Dear colleague,

In the model used here, the coupling between the two ferromagnets of a Ni/Cu/Ni trilayer follows from electrons that bounce inside the spacer. The six problems below derive the large-thickness formula

\begin{equation}
E_P-E_{AP}=\frac{\hbar v_F k_F}{2\pi^2D^2}\,
\mathrm{Im}\!\left[\Delta r_A\,\Delta r_B\,e^{2ik_FD}\right],
\qquad \Delta r=\frac{r^\uparrow-r^\downarrow}{2},
\label{goal}
\end{equation}

and apply it to a model of that stack.

\textbf{Conventions.} Ferromagnet $A$ fills $z<0$, the spacer $0<z<D$, ferromagnet $B$ fills $z>D$. Electrons have one mass $m$ throughout, the interfaces conserve the in-plane wave vector $\mathbf k_\parallel$ and the spin, and $T=0$. The spacer potential is zero, so $\varepsilon=\hbar^2(k_\parallel^2+\kappa^2)/2m$, where $\kappa$ is the normal wave vector with $\mathrm{Im}\,\kappa\ge0$. At the Fermi energy, $E_F=\hbar^2k_F^2/2m$ and $v_F=\hbar k_F/m$. The amplitudes $r_A$ and $r_B$ belong to waves that arrive from the spacer, each with its phase taken at its own interface. The arrows $\uparrow,\downarrow$ mean majority and minority spin of the layer concerned. $E_P$ and $E_{AP}$ are grand potentials per area at fixed $E_F$, for parallel and antiparallel magnetisations. A positive $E_P-E_{AP}$ favours the antiparallel state.

\section*{Problem 1: Counting states between two mirrors}

Fix $\mathbf k_\parallel$ and the spin. Show that the part of the integrated density of states that depends on both interfaces together is

\begin{equation}
N_{\rm int}(\varepsilon)=-\frac1\pi\,\mathrm{Im}\ln\!\left(1-r_Ar_Be^{2i\kappa D}\right).
\label{count}
\end{equation}

\textbf{Solution.} Write $H=H_0+V_A+V_B$, where $H_0$ describes spacer material everywhere. Take $\mathrm{Im}\,\varepsilon>0$ and, at first, ferromagnets of finite thickness. With $G_0=(\varepsilon-H_0)^{-1}$ and $T_j=V_j(1-G_0V_j)^{-1}$, multiplying out the factors confirms

\begin{equation}
1-G_0(V_A+V_B)=(1-G_0V_A)\,(1-G_0T_AG_0T_B)\,(1-G_0V_B).
\end{equation}

Since $\mathrm{Tr}(G-G_0)=\partial_\varepsilon\ln\det[1-G_0(V_A+V_B)]$ and the density of states is $-\mathrm{Im}\,\mathrm{Tr}\,G/\pi$, the joint part of the integrated density of states is $-\mathrm{Im}\ln\det(1-G_0T_AG_0T_B)/\pi$.

In one dimension $G_0(z,z')=g\,e^{i\kappa|z-z'|}$ with $g=m/(i\hbar^2\kappa)$. For $z$ in $A$ and $z'$ in $B$ this is the product $g\,e^{-i\kappa z}e^{i\kappa z'}$, so $G_0T_AG_0T_B$ has a determinant of rank-one form, $1-g^2ab$, with

\begin{equation}
a=\iint e^{-i\kappa z}\,T_A(z,z')\,e^{-i\kappa z'}dz\,dz',\qquad
b=\iint e^{i\kappa z}\,T_B(z,z')\,e^{i\kappa z'}dz\,dz'.
\end{equation}

A wave $e^{-i\kappa z}$ that hits $A$ returns as $ga\,e^{i\kappa z}$, hence $ga=r_A$. A wave $e^{i\kappa z}$ that hits $B$ returns as $gb\,e^{-i\kappa z}$, hence $gb=r_Be^{2i\kappa D}$. The determinant is $1-r_Ar_Be^{2i\kappa D}$. With $\mathrm{Im}\,\varepsilon>0$ waves decay inside the ferromagnets, so their thickness can go to infinity. Letting $\mathrm{Im}\,\varepsilon\to0^+$ afterwards gives (\ref{count}).

\section*{Problem 2: From states to energy}

Let the amplitudes depend on $\kappa$ alone and stay bounded for $\mathrm{Re}\,\kappa>0$, $\mathrm{Im}\,\kappa>0$. Show that one spin channel contributes

\begin{equation}
\begin{split}
\Omega_{\rm int}=-\frac{\hbar^2}{4\pi^2m}\,\mathrm{Im}\int_0^\infty\! ds\;& s\,(k_F+is)(2k_F+is)\\
&\times\ln\!\left[1-r_Ar_B\,e^{2ik_FD}e^{-2sD}\right]
\end{split}
\label{line}
\end{equation}

per area, with $r_A$ and $r_B$ taken at $\kappa=k_F+is$.

\textbf{Solution.} At $T=0$ the grand potential is the integral of $(\varepsilon-E_F)\,dN/d\varepsilon$ up to $E_F$. Integration by parts turns it into $-\int^{E_F}N\,d\varepsilon$. The boundary terms vanish, at $E_F$ through the factor $\varepsilon-E_F$ and at $-\infty$ through the exponential decay of $N_{\rm int}$. With (\ref{count}),

\begin{equation}
\Omega_{\rm int}=\frac1\pi\,\mathrm{Im}\int\!\frac{d^2k_\parallel}{4\pi^2}\int_{-\infty}^{E_F}\!d\varepsilon\,
\ln\!\left(1-r_Ar_Be^{2i\kappa D}\right).
\end{equation}

At fixed $k_\parallel$, $d\varepsilon=\hbar^2\kappa\,d\kappa/m$. As $\varepsilon$ rises, $\kappa$ runs down the imaginary axis from $i\infty$ to $0$ and then along the real axis. Now exchange the order of integration. For a given $\kappa$ the condition $\varepsilon<E_F$ reads $k_\parallel^2<k_F^2-\kappa^2$, which is a disc of area $\pi(k_F^2-\kappa^2)$. Therefore

\begin{equation}
\Omega_{\rm int}=\frac{\hbar^2}{4\pi^2m}\,\mathrm{Im}\int_{i\infty\to0\to k_F}\!\!d\kappa\;\kappa\,(k_F^2-\kappa^2)
\ln\!\left(1-r_Ar_Be^{2i\kappa D}\right).
\label{path}
\end{equation}

The open first quadrant of $\kappa$ corresponds to $\mathrm{Im}\,\varepsilon>0$. A zero of $1-r_Ar_Be^{2i\kappa D}$ there would be a normalisable state with complex energy, which a Hermitian $H$ does not have. The logarithm is thus analytic in the quadrant, and it decays as $e^{-2D\,\mathrm{Im}\,\kappa}$ at its top. Cauchy's theorem replaces the path by minus the vertical line from $k_F$ to $k_F+i\infty$. On that line $\kappa=k_F+is$ and

\begin{equation}
\kappa\,(k_F^2-\kappa^2)\,d\kappa=s\,(k_F+is)(2k_F+is)\,ds,
\end{equation}

which gives (\ref{line}). The bottom of the band has dropped out, and the amplitudes enter through their values on a line that starts at the Fermi wave vector.

\section*{Problem 3: Comparing the two magnetic states}

Let $|r_Ar_B|\ll1$ on the vertical line. Find $E_P-E_{AP}$ to first order in $r_Ar_B$.

\textbf{Solution.} To this order $\ln(1-x)=-x$, so the energy is linear in $r_Ar_B$. In the parallel state one spin channel meets two majority interfaces and the other two minority interfaces. In the antiparallel state each channel meets one of each. The difference of the channel sums is

\begin{equation}
r_A^\uparrow r_B^\uparrow+r_A^\downarrow r_B^\downarrow-r_A^\uparrow r_B^\downarrow-r_A^\downarrow r_B^\uparrow
=(r_A^\uparrow-r_A^\downarrow)(r_B^\uparrow-r_B^\downarrow)=4\,\Delta r_A\,\Delta r_B .
\end{equation}

With $\Gamma(\kappa)=\Delta r_A(\kappa)\,\Delta r_B(\kappa)$, equation (\ref{line}) becomes

\begin{equation}
\begin{split}
E_P-E_{AP}=\frac{\hbar^2}{\pi^2m}\,\mathrm{Im}\Big[e^{2ik_FD}\int_0^\infty\! ds\;& s\,(k_F+is)(2k_F+is)\\
&\times\Gamma(k_F+is)\,e^{-2sD}\Big].
\end{split}
\label{diff}
\end{equation}

Spin-independent reflection cancels at this order: if $r^\uparrow=r^\downarrow$ at either interface, the coupling vanishes.

\section*{Problem 4: The thick spacer}

Let $\Gamma$ be analytic and nonzero at $k_F$. Evaluate (\ref{diff}) for large $D$, with the first correction.

\textbf{Solution.} The factor $e^{-2sD}$ confines $s$ to a range of order $1/D$. Expand the rest of the integrand about $s=0$:

\begin{equation}
\begin{split}
&s\,(k_F+is)(2k_F+is)\,\Gamma(k_F+is)\\
&\quad=2k_F^2\,\Gamma(k_F)\left[s+is^2\left(\frac{3}{2k_F}+\frac{\Gamma'(k_F)}{\Gamma(k_F)}\right)+O(s^3)\right].
\end{split}
\end{equation}

Watson's lemma permits integration term by term. With $\int_0^\infty s\,e^{-2sD}ds=1/(4D^2)$ and $\int_0^\infty s^2e^{-2sD}ds=1/(4D^3)$,

\begin{equation}
\begin{split}
E_P-E_{AP}=\frac{\hbar v_Fk_F}{2\pi^2D^2}\,\mathrm{Im}\Big\{&\Gamma(k_F)\,e^{2ik_FD}\\
&\times\Big[1+\frac iD\Big(\frac{3}{2k_F}+\frac{\Gamma'(k_F)}{\Gamma(k_F)}\Big)+O(D^{-2})\Big]\Big\}.
\end{split}
\label{asym}
\end{equation}

The leading term is (\ref{goal}). One factor $1/D$ comes from the sharp edge in energy at $E_F$. The other comes from the shrinking of the disc of occupied $\mathbf k_\parallel$ to a point at $\kappa=k_F$. The first correction is small against the leading amplitude when $D\gg|3/(2k_F)+\Gamma'(k_F)/\Gamma(k_F)|$.

\section*{Problem 5: Weak spin asymmetry}

Let both ferromagnets be the same material, with potential $V_\uparrow$ for majority and $V_\downarrow$ for minority electrons, measured from the spacer potential. Put $\delta=V_\downarrow-V_\uparrow$ and let $|V_\uparrow|,|V_\downarrow|\ll E_F$. Find the coupling to lowest order in the potentials.

\textbf{Solution.} Continuity of the wave function and its slope gives, with $\kappa_\sigma^2=\kappa^2-2mV_\sigma/\hbar^2$,

\begin{equation}
r^\sigma=\frac{\kappa-\kappa_\sigma}{\kappa+\kappa_\sigma}
=\frac{2mV_\sigma/\hbar^2}{(\kappa+\kappa_\sigma)^2}.
\label{step}
\end{equation}

On the vertical line $\kappa$ and $\kappa_\sigma$ both lie in the first quadrant, so $|\kappa+\kappa_\sigma|\ge|\kappa|\ge k_F$ and $|r^\sigma|\le|V_\sigma|/E_F$. The premise of weak reflection is therefore met. To first order $\kappa_\sigma=\kappa$ in the denominator, and

\begin{equation}
\Delta r(\kappa)=-\frac{m\,\delta}{4\hbar^2\kappa^2},\qquad
\Delta r(k_F)=-\frac{\delta}{8E_F},\qquad
\frac{\Gamma'(k_F)}{\Gamma(k_F)}=-\frac4{k_F}.
\label{weak}
\end{equation}

The bracket in (\ref{asym}) becomes $1-5i/(2k_FD)$. With $\hbar v_Fk_F=2E_F$,

\begin{equation}
E_P-E_{AP}=\frac{\delta^2}{64\pi^2E_FD^2}\left[\sin 2k_FD-\frac{5}{2k_FD}\cos2k_FD\right].
\label{weakE}
\end{equation}

Halving the spin splitting quarters the coupling. The average of $V_\uparrow$ and $V_\downarrow$ does not appear at this order.

\section*{Problem 6: A model Ni/Cu/Ni trilayer}

Describe the stack by free electrons of mass $m_e$ with an assumed spacer wave vector $k_F=13.5$ nm$^{-1}$ and assumed steps $V_\uparrow=0.1$ eV and $V_\downarrow=0.5$ eV at both interfaces. The spacer has $n$ atomic planes of assumed spacing $d=0.18$ nm, so $D=nd$. Find the preferred magnetic state for $n=10$ to $14$, and the period that a series of whole planes displays.

\textbf{Solution.} The Fermi energy of the model is 6.94 eV. Equation (\ref{step}) at $\kappa=k_F$ gives $r^\uparrow=0.00363$ and $r^\downarrow=0.0187$, hence $\Delta r=-0.00753$. The first-order form (\ref{weak}) gives −0.00720. Both interfaces have the same real $\Delta r$, so the leading term is a positive amplitude times $\sin2k_FD$.

The table lists $E_P-E_{AP}$ in eV/$\mu$m$^2$. The column ``leading'' is (\ref{goal}) with $\Delta r$ from (\ref{step}). The column ``corrected'' multiplies the same amplitude by the square bracket of (\ref{weakE}). The column ``integral'' is (\ref{diff}), integrated numerically with (\ref{step}) on the whole line.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $D$ (nm) & leading & corrected & integral\\
\hline
10 & 1.80 & −12.2 & −12.1 & −12.0\\
11 & 1.98 & −0.538 & 0.412 & 0.473\\
12 & 2.16 & 8.37 & 8.52 & 8.45\\
13 & 2.34 & 2.48 & 1.94 & 1.89\\
14 & 2.52 & −5.52 & −5.74 & −5.72
\end{tabular}
\end{center}

By the integral, the model prefers the parallel state at 10 and 14 planes and the antiparallel state at 11, 12 and 13 planes. The leading term gives the same sign except at 11 planes. There $2k_FD$ lies close to a zero of the sine, and the cosine term of (\ref{weakE}) decides the sign.

As a function of continuous $D$ the sine has the period $\pi/k_F=0.233$ nm. Whole planes sample it at $D=nd$, where

\begin{equation}
\sin(2k_Fdn)=-\sin\!\left[2(\pi-k_Fd)\,n\right].
\end{equation}

Here $\pi/2<k_Fd<\pi$, so the slower sine on the right sets the displayed period,

\begin{equation}
\Lambda=\frac{\pi d}{\pi-k_Fd}.
\end{equation}

For the model this is 0.795 nm, or 4.41 planes. For your thickness series the model thus predicts a coupling whose sign oscillates with the period $\Lambda$ and whose leading envelope falls as $1/D^2$.

The plot below shows the coupling of the column "corrected" against $D$, with $k_F=13.5$ nm$^{-1}$, $V_\uparrow=0.1$ eV, $V_\downarrow=0.5$ eV and $d=0.18$ nm held fixed. The slow curve has $-2\pi D/\Lambda$ in place of $2k_FD$ as the argument of the sine and cosine, with the prefactors unchanged. The points for $n=10$ to $14$ lie on both curves, so whole planes display the period $\Lambda$ although the coupling at continuous $D$ oscillates faster.

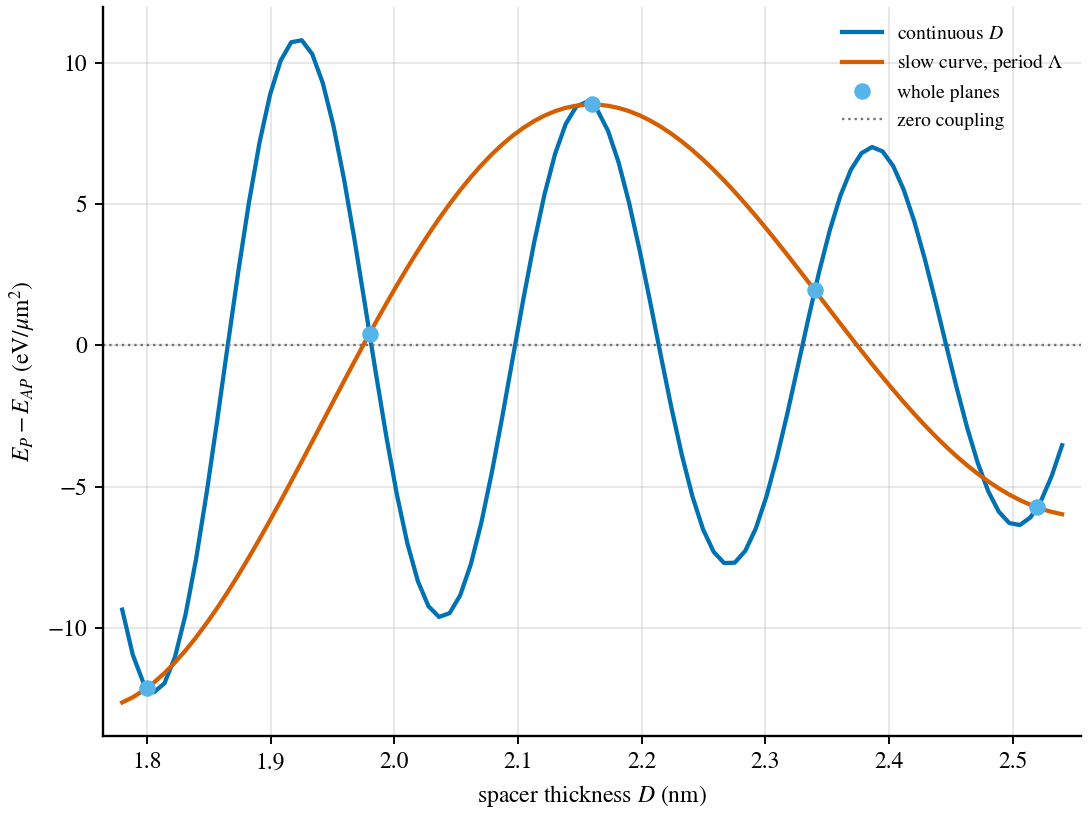

